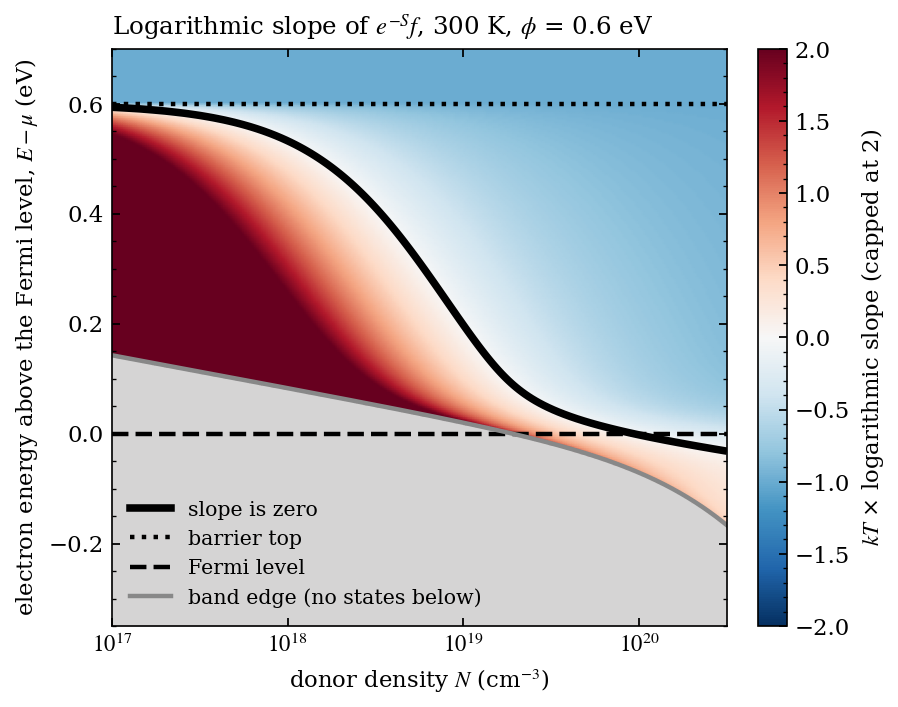

**Any vertical cut, from grey line to dotted line.** The model is a metal contact on n-type, silicon-like material, with WKB tunnelling through a parabolic depletion barrier. Each energy contributes to the conductance in proportion to $e^{-S}f$, where $S$ is the tunnelling exponent and $f$ the Fermi occupation. The map shows

$$kT\,\frac{d\ln(e^{-S}f)}{dE}=\frac{kT\,\lambda}{E_{00}}-(1-f),$$

where $E_{00}\propto\sqrt N$ is the tunnelling energy. Going up, $\lambda$ falls from infinity at the band edge to zero at the barrier top, while $1-f$ only grows. The two terms can therefore balance only once. That is why each cut turns from red to blue at a single height, and why the conductance has one peak in energy.

**The strip above the dotted line.** Its colour is the same at every doping. With no barrier left, $S=0$ and only the thermal tail remains. Match the strip to the colour bar and you have the Boltzmann slope in units of $1/kT$.

**Black line, far left.** The peak hugs the barrier top but stays beneath it. At the top $\lambda=0$, so nothing offsets the loss of occupation. Just below, $\lambda$ grows as the square root of the depth, so a small descent restores the balance. The narrow gap belongs to the parabola's sharp tip: image-force lowering, about 0.04 eV at this doping, would round it.

**Black line at $10^{19}\ \mathrm{cm^{-3}}$.** Here the peak is held in mid-barrier, far from both the Fermi level and the top. Since $1-f\approx1$, balance requires $\lambda=E_{00}/kT$, which puts the peak at a fraction $1/\cosh^2(E_{00}/kT)$ of the way from band edge to barrier top. Measure that fraction between the grey and dotted lines. It is about 0.31, so $\cosh(E_{00}/kT)\approx1.80$ and $E_{00}\approx1.19\,kT\approx0.031$ eV. The height of one line has given the tunnelling energy.

**Where the black line meets the dashed line.** At the Fermi level $1-f$ is exactly one half, so tunnelling needs to supply only half the slope that it supplies in the thermal tail. Read the doping of this crossing: beyond it, even that half is no longer available, and the peak moves among states that are mostly full.

**Black line, right edge.** The descent has become slow because $1-f$ shrinks rapidly below the Fermi level. The line ends about 0.03 eV down, where $1-f\approx0.24$. A weak preference for higher energy is now enough to hold the peak. It cannot slide onto the grey line, because $\lambda$ diverges there, although at this doping the steepest part is too thin to show as dark red.